Contact area lost by a via overhanging a line edge

1. Statement

A via whose foot is a disc of radius r lands on a conducting line with a straight edge. Let h be the distance of the via centre from that edge, counted positive when the centre lies on the line. The overhang d = r − h is the distance by which the rim of the via reaches past the edge, and δ = d/r is the relative overhang. The following results hold under the premises of section 2.

(a) Lost area. For −r ≤ h ≤ r the part of the foot that lies beyond the edge has the area

    A(h) = r² arccos(h/r) − h √(r² − h²).    (1)

For h ≥ r the lost area is A = 0, and for h ≤ −r it is A = πr². The fraction A/(πr²) is a function F(δ) of the relative overhang, which rises strictly from F(0) = 0 through F(1) = 1/2 to F(2) = 1.

(b) Small overhang. The loss starts with the power 3/2 of the overhang:

    A = A₀ [1 − (3/20)δ − (3/224)δ² − …],   A₀ = (4/3) √(2r) d^(3/2).    (2)

The series converges for 0 ≤ δ ≤ 2. For 0 < δ ≤ 2 the ratio of the loss to its leading term obeys

    1 − (3/20)δ − (3/56)δ² ≤ A/A₀ ≤ 1 − (3/20)δ − (3/224)δ².    (3)

(c) Line of finite width. If the via centre is offset by s from the middle of a line of width w, the total lost area is

    L = A(w/2 − s) + A(w/2 + s).    (4)

It is even in s and does not decrease as |s| grows.

(d) Permitted offset. Let the lost fraction f = L/(πr²) be allowed to reach a limit fₘ with 0 < fₘ ≤ 1/2, and define δₘ by F(δₘ) = fₘ. If w ≥ (2 − δₘ)r, the requirement f ≤ fₘ is equivalent to

    |s| ≤ sₘ,   sₘ = w/2 − (1 − δₘ)r.    (5)

As fₘ tends to zero,

    δₘ = δ₀ [1 + δ₀/10 + O(δ₀²)],   δ₀ = [3πfₘ/(4√2)]^(2/3).    (6)

(e) Combined margin. Let the radius lie within ±Δr of a nominal value rₙ, the width within ±Δw of a nominal value wₙ, and the offset within ±Δs of zero. If wₙ − Δw ≥ (2 − δₘ)(rₙ + Δr), the requirement that f ≤ fₘ for every combination of these errors is equivalent to

    Δs + Δw/2 + (1 − δₘ)Δr ≤ wₙ/2 − (1 − δₘ)rₙ.    (7)

(f) Resistance. For an interface of uniform specific contact resistivity ρ and for f < 1, the contact resistance is

    R = R₀/(1 − f),   R₀ = ρ/(πr²).    (8)

(g) Random offset. For fixed r and w that meet the condition in (d), and a normally distributed offset of mean zero and standard deviation σ, the probability that f exceeds fₘ is

    P = erfc[sₘ/(√2 σ)].    (9)

2. Premises and conventions

P1. The foot of the via and the top of the line lie in one plane. The foot is a disc of radius r > 0. The top of the line is an infinitely long strip of width w > 0 between two straight parallel edges. In (a) and (b) one edge is considered, and the line is the half-plane on one side of it.

P2. The contact area S is the area common to the disc and the line. The side walls make no contact. The lost area is the rest of the disc, so that S = πr² − L.

P3. Patterning errors change r, w and s and leave the shapes of P1 intact. The offset s is the overlay error across the line. In (e) the half-ranges Δr, Δw and Δs are non-negative, with Δr < rₙ and Δw < wₙ, and each error may take any value in its range whatever the values of the other two.

P4. For (f), the via and the line are each an equipotential. The current density through their common area is the voltage between them divided by a constant ρ, and no current passes elsewhere.

P5. For (g), the offset has the probability density p(s) = exp[−s²/(2σ²)]/(σ√(2π)), with σ > 0.

The coordinate x runs across the line and y along it. A displacement along y maps the strip onto itself and therefore leaves S unchanged. Angles are in radians, arccos takes values from 0 to π, and square roots are non-negative. Boundary curves have zero area, so it does not matter to which region they are assigned.

3. Proof of the area formula

Put the origin at the via centre and let the line occupy x ≤ h. The lost region consists of the points with x² + y² ≤ r² and x > h. At a given x between −r and r the disc extends from y = −√(r² − x²) to y = +√(r² − x²), so its chord has the length

    c(x) = 2√(r² − x²).    (10)

Set c(x) = 0 for |x| > r. The function c is then continuous for all x, because (10) vanishes at x = ±r. The lost area is the sum of the strips of length c(x) and width dx that lie beyond the edge:

    A(h) = ∫ c(x) dx, taken from x = h to ∞.    (11)

For h ≥ r the integrand vanishes and A = 0. For h ≤ −r the integral covers the whole disc and A = πr². For −r ≤ h ≤ r the upper limit can be replaced by r.

In this last case substitute x = r cos φ, with φ between 0 and π. On that interval sin φ ≥ 0, so c = 2r sin φ, and dx = −r sin φ dφ. The limit x = r becomes φ = 0, and the limit x = h becomes φ = θ, where

    θ = arccos(h/r).

Exchanging the limits removes the minus sign and leaves

    A = r² ∫ 2 sin²φ dφ, taken from φ = 0 to θ.

Since 2 sin²φ = 1 − cos 2φ, an antiderivative is φ − (1/2) sin 2φ, which equals φ − sin φ cos φ and vanishes at φ = 0. Hence

    A = r² (θ − sin θ cos θ).    (12)

Now r cos θ = h and r sin θ = √(r² − h²). Inserting these in (12) gives (1).

For 0 < h < r each term of (1) is the area of a plane figure. The edge meets the rim at the two points x = r cos θ, y = ±r sin θ. The radii to these points enclose a sector of opening angle 2θ and area r²θ. The same radii and the chord between the points enclose a triangle of base 2√(r² − h²) and height h, whose area is h√(r² − h²). The lost region is the sector with the triangle removed. For −r < h < 0 the second term of (1) changes sign, and the triangle is added to the sector.

At h = r, 0 and −r the angle θ is 0, π/2 and π, and (1) gives A = 0, πr²/2 and πr². The formula thus joins continuously onto the two constant ranges.

Because c is continuous, the fundamental theorem of calculus applied to (11) gives, for every h,

    dA/dh = −c(h).    (13)

At fixed r, an increase of the overhang therefore costs area at a rate equal to the chord that the edge cuts from the disc. This rate is zero when the rim first touches the edge, and it takes its largest value, 2r, when the centre is on the edge.

To obtain the lost fraction, put h = r(1 − δ), so that r² − h² = r²δ(2 − δ), and divide (1) by πr²:

    F(δ) = [arccos(1 − δ) − (1 − δ)√(δ(2 − δ))]/π.    (14)

The radius has dropped out. By (13), and since dh/dδ = −r, the derivative is dF/dδ = (2/π)√(δ(2 − δ)), which is positive for 0 < δ < 2. So F rises strictly, and the three values of A found above give F(0) = 0, F(1) = 1/2 and F(2) = 1. This proves (a).

4. Proof of the small-overhang law

Measure depth inward from the outermost point of the rim by t = r − x. Then r² − x² = t(2r − t), and the chord is

    c = 2√(2rt) √(1 − t/(2r)).

The lost region runs from t = 0 to t = d. For 0 < d ≤ 2r put t = dv, where the product of d and the new variable v replaces t and v runs from 0 to 1. Then t/(2r) = δv/2, and the factors √t and the differential of t together supply d^(3/2). The prefactor of the integral over v is 2√(2r) d^(3/2), which is (3/2)A₀. Writing g(δ) = A/A₀, equation (11) becomes

    g(δ) = (3/2) ∫ √v √(1 − δv/2) dv, taken from v = 0 to 1.    (15)

The integrals needed to expand (15) are, for k = 0, 1, 2, …,

    (3/2) ∫ v^(k + 1/2) dv = 3/(2k + 3), taken from v = 0 to 1.    (16)

Let u = δv/2, which lies between 0 and 1. The binomial series reads

    √(1 − u) = Σ aₖ uᵏ = 1 − u/2 − u²/8 − …,

where the sum runs over k ≥ 0, with a₀ = 1 and aₖ₊₁ = aₖ (k − 1/2)/(k + 1). By this recurrence every coefficient after the first is negative. For 0 ≤ u < 1 any partial sum of the terms |aₖ|uᵏ with k ≥ 1 is therefore at most 1 − √(1 − u), which is at most 1. Letting u tend to 1 shows that the sum of these |aₖ| is at most 1. By the Weierstrass test the series converges uniformly on 0 ≤ u ≤ 1, and it may be integrated term by term. With (16),

    g(δ) = Σ [3/(2k + 3)] aₖ (δ/2)ᵏ.    (17)

The term k = 0 is 1. The term k = 1 is (3/5)(−1/2)(δ/2) = −(3/20)δ. The term k = 2 is (3/7)(−1/8)(δ²/4) = −(3/224)δ². This proves (2) and its range of convergence.

The leading term results from replacing the chord by 2√(2rt), that is, from replacing the circle by the parabola y² = 2rt. The region cut from that parabola has depth d and base 2√(2rd), and A₀ is two thirds of their product. One power of d comes from the depth and half a power from the base.

For the bounds, write q = √(1 − u), so that u = 1 − q² and 1 − q = u/(1 + q). Then

    1 − u/2 − √(1 − u) = (1 − q)²/2 = u²/[2(1 + q)²].

As q lies between 0 and 1, the factor (1 + q)² lies between 1 and 4. It follows that

    1 − u/2 − u²/2 ≤ √(1 − u) ≤ 1 − u/2 − u²/8.    (18)

Multiply (18) by the non-negative weight (3/2)√v and integrate over v from 0 to 1. The middle member becomes g(δ). The right member gives the first three terms of (17). On the left the quadratic term is four times as large as on the right, and so gives −(3/56)δ². This proves (3) and completes (b).

By (3), g < 1 for every δ in 0 < δ ≤ 2, so the leading term overestimates the loss. The difference A₀ − A is at most the fraction (3/20)δ + (3/56)δ² of A₀. For overhangs up to a quarter of the radius this fraction is less than 1/24. With the centre on the edge, A = πr²/2 and A₀ = (4√2/3)r², so that g(1) = 3π/(8√2) = 0.833.

5. Proof for a line with two edges

Now put the origin on the middle of the line, which occupies −w/2 ≤ x ≤ w/2, and the via centre at x = s. The signed distances of the centre from the two edges, each counted positive toward the line, are

    h₁ = w/2 − s,   h₂ = w/2 + s.

A point of the disc is lost if it lies in the half-plane x > w/2 or in the half-plane x < −w/2. These half-planes have no point in common, so the two lost areas add. The first is A(h₁) by section 3. The second is A(h₂), because reflection in the line x = s maps the disc onto itself and turns this case into that of section 3. This proves (4).

Changing the sign of s exchanges h₁ and h₂, so L is even. Differentiating (4) with the help of (13) gives

    dL/ds = c(h₁) − c(h₂).    (19)

For s ≥ 0 the triangle inequality gives |h₁| ≤ h₂. The chord c is an even function that does not increase with the magnitude of its argument, so c(h₁) ≥ c(h₂) and dL/ds ≥ 0. Hence L does not decrease as |s| grows, and no offset gives a larger contact area than s = 0. This proves (c).

Define the enclosure e = w/2 − r, the gap between the rim of a centred via and either edge. If e ≥ 0, the farther edge is at a distance w/2 + |s| ≥ r and cuts nothing off. There is then no loss for |s| ≤ e, and for larger offsets the loss is that of one edge with the overhang

    d = |s| − e = |s| + r − w/2.    (20)

If e < 0, the via is wider than the line. The centred via then loses the area A(w/2) at each edge, and both edges cut the disc as long as |s| < −e.

6. Proof of the permitted offset and the combined margin

Since F is continuous and strictly increasing, with F(0) = 0 and F(1) = 1/2, the equation F(δₘ) = fₘ has one root for each fₘ in 0 < fₘ ≤ 1/2, and that root satisfies 0 < δₘ ≤ 1. By the symmetry of L it suffices to treat s ≥ 0. The condition w ≥ (2 − δₘ)r makes sₘ at least δₘr/2, which is positive. At s = sₘ the two distances are

    h₁ = (1 − δₘ)r,   h₂ = w − (1 − δₘ)r ≥ r.

The farther edge thus removes nothing, and the nearer edge removes the fraction F(δₘ) = fₘ. For 0 ≤ s ≤ sₘ, result (c) gives f ≤ fₘ. For s > sₘ the relative overhang at the nearer edge exceeds δₘ, so that this edge by itself removes more than fₘ. The two cases together prove (5).

To find δₘ for a small limit, divide (2) by πr²:

    F(δ) = [4√2/(3π)] δ^(3/2) g(δ).    (21)

The quantity δ₀ of (6) is the solution of F = fₘ with g replaced by 1. Equating the two expressions for fₘ and raising them to the power 2/3 gives

    δ₀ = δₘ g(δₘ)^(2/3).

Because g < 1, δ₀ is smaller than δₘ. An offset limit calculated from (5) with δ₀ in place of δₘ therefore keeps the loss within fₘ. Expanding the power with (2) gives g^(2/3) = 1 − δₘ/10 + O(δₘ²), so that δₘ = δ₀[1 + δₘ/10 + O(δₘ²)]. Inside the bracket δₘ may be replaced by δ₀, since they differ at second order. This proves (6) and completes (d). In the limit of small fₘ, halving the permitted loss multiplies the permitted overhang by one half to the power 2/3, which is 0.630.

For the combined margin, note that the condition in (e) is the condition in (d) for the narrowest line and the largest via. It then holds for every other pair of w and r in the ranges, because 2 − δₘ is positive. The root δₘ is fixed by fₘ and is the same for all these pairs. For each combination of errors, (5) can therefore be written

    |s| + (1 − δₘ)r − w/2 ≤ 0.

The left side is linear in |s|, r and w, and the coefficient 1 − δₘ is non-negative. Its largest value is reached at |s| = Δs, r = rₙ + Δr and w = wₙ − Δw, a combination that P3 admits. The inequality holds throughout the ranges if it holds there, and it must hold there if it is to hold throughout. Inserting these values and moving the nominal terms to the right gives (7), which proves (e).

The stricter requirement of no overhang at all is |s| + r − w/2 ≤ 0. The same argument turns it into

    Δs + Δw/2 + Δr ≤ wₙ/2 − rₙ.    (22)

Subtracting the largest Δs allowed by (22) from the largest allowed by (7) shows what the tolerated loss gains: the overlay allowance grows by δₘ(rₙ + Δr).

7. Proof of the resistance and probability formulas

By P4 a voltage U between via and line drives the uniform current density U/ρ through the area S. The current is US/ρ, and the resistance is R = ρ/S. With S = πr²(1 − f) this is (8), in which R₀ is the resistance of the same via lying wholly on a line. The relative rise of the resistance is

    (R − R₀)/R₀ = f/(1 − f).

For one edge and δ tending to zero, (21) shows that this rise starts as [4√2/(3π)] δ^(3/2). Since f/(1 − f) increases with f, a limit η on the relative rise is equivalent to a limit on the lost fraction,

    fₘ = η/(1 + η),    (23)

and the range 0 < η ≤ 1 corresponds to the range 0 < fₘ ≤ 1/2 of result (d).

The limit η compares each via with its own R₀. The largest resistance within the error ranges follows from a separate argument. Enlarging the disc about its centre, or widening the strip about its middle, keeps every point that the two had in common, so S does not decrease with r or with w. By (c), S does not increase with |s|. The largest R is therefore reached at r = rₙ − Δr, w = wₙ − Δw and |s| = Δs. It belongs to the smallest via, whereas the margin (7) is set by the largest.

For a random offset, (5) shows that f > fₘ is the event |s| > sₘ. The density of P5 is even, so the probability is twice the integral of p(s) from sₘ to ∞. The substitution z = s/(√2 σ) gives

    P = (2/√π) ∫ exp(−z²) dz, taken from z = sₘ/(√2 σ) to ∞.

This integral defines the complementary error function, and (9) follows. For e ≥ 0 the same steps with e in place of sₘ give the probability of any overhang as erfc[e/(√2 σ)].

8. Numerical illustration: a cobalt plug on a narrow source-drain contact

Model a cobalt plug as a via with a circular foot, and the source-drain contact beneath it as a straight line, under P1 to P5. Assume a nominal plug radius rₙ = 8 nm, a nominal contact width wₙ = 18 nm and a specific contact resistivity ρ = 2.0 × 10⁻¹⁰ Ω cm². All results below are those of this model. No bulk property of cobalt enters, because P4 makes the plug an equipotential.

The enclosure is e = 1 nm. The full foot has the area πrₙ² = 201.1 nm², and the fully landed plug has the resistance R₀ = 99.5 Ω.

Take the nominal sizes and an offset s = 3 nm. The plug centre lies h = 6 nm inside the nearer edge, and by (20) the overhang is d = 2 nm, so that δ = 0.250. The half-angle of the sector is θ = 0.7227 rad. The sector has the area 46.25 nm² and the triangle 31.75 nm², and their difference (1) is

    A = 14.51 nm².

The leading term of (2) is A₀ = 15.08 nm². The ratio A/A₀ = 0.96162 lies between the bounds 0.95915 and 0.96166 given by (3). The plug loses 7.21 % of its foot and keeps a contact area of 186.6 nm². By (8) its resistance is 107 Ω. The table gives the same calculation for four offsets.

    s (nm) | d (nm) | A₀ (nm²) | A (nm²) | f (%) | R (Ω)
    2 | 1.0 | 5.33 | 5.23 | 2.60 | 102
    3 | 2.0 | 15.1 | 14.5 | 7.21 | 107
    5 | 4.0 | 42.7 | 39.3 | 19.6 | 124
    7 | 6.0 | 78.4 | 68.9 | 34.3 | 151

Now permit the resistance to rise by η = 10 % above R₀. By (23) the permitted lost fraction is fₘ = 0.0909. Equation (6) gives δ₀ = 0.2841, and with its first correction 0.2922. Solving F(δₘ) = fₘ numerically with (14) gives δₘ = 0.2930, a permitted overhang of 2.34 nm. The width exceeds (2 − δₘ)rₙ = 13.7 nm, so (5) applies and gives

    sₘ = 3.34 nm.

The offset s runs in the plot from zero until the plug centre reaches the edge, at fixed rₙ = 8 nm and wₙ = 18 nm, and the lost fraction f from (1) is compared with the leading term of (2). Nothing is lost up to the enclosure e = 1 nm; beyond it the loss starts with the power 3/2 of the overhang and reaches the limit of 9.09 % at sₘ. The leading term lies only slightly above the exact curve up to sₘ, but with the centre on the edge it gives 60.0 % where the true loss is one half.

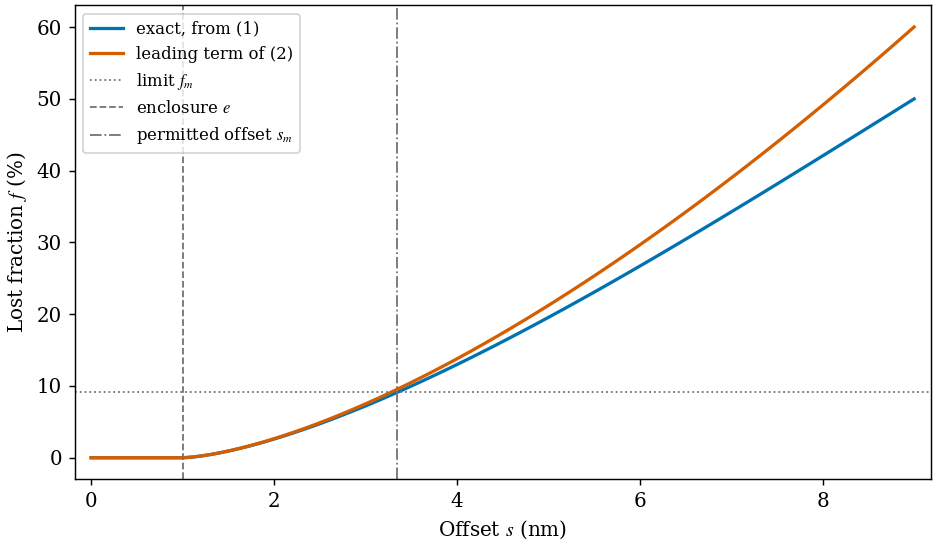

With the sizes held at their nominal values and an assumed overlay standard deviation σ = 1 nm, the plug overhangs an edge with a probability of 31.7 %. By (9) it exceeds the resistance limit with a probability of 0.0825 %.

Finally let the sizes vary within assumed half-ranges Δr = 0.5 nm and Δw = 0.5 nm. The narrowest contact, 17.5 nm wide, exceeds (2 − δₘ)(rₙ + Δr) = 14.5 nm, so (7) applies. Forbidding all overhang leaves, by (22), an overlay allowance of Δs = 0.25 nm. Tolerating the loss fₘ raises it, by (7), to Δs = 2.74 nm. At that offset on the narrowest contact, the largest plug loses the full permitted 9.09 % of its foot and has a resistance of 96.9 Ω. The smallest plug loses a smaller fraction, 5.16 %, and has the largest resistance within the error ranges, 119 Ω.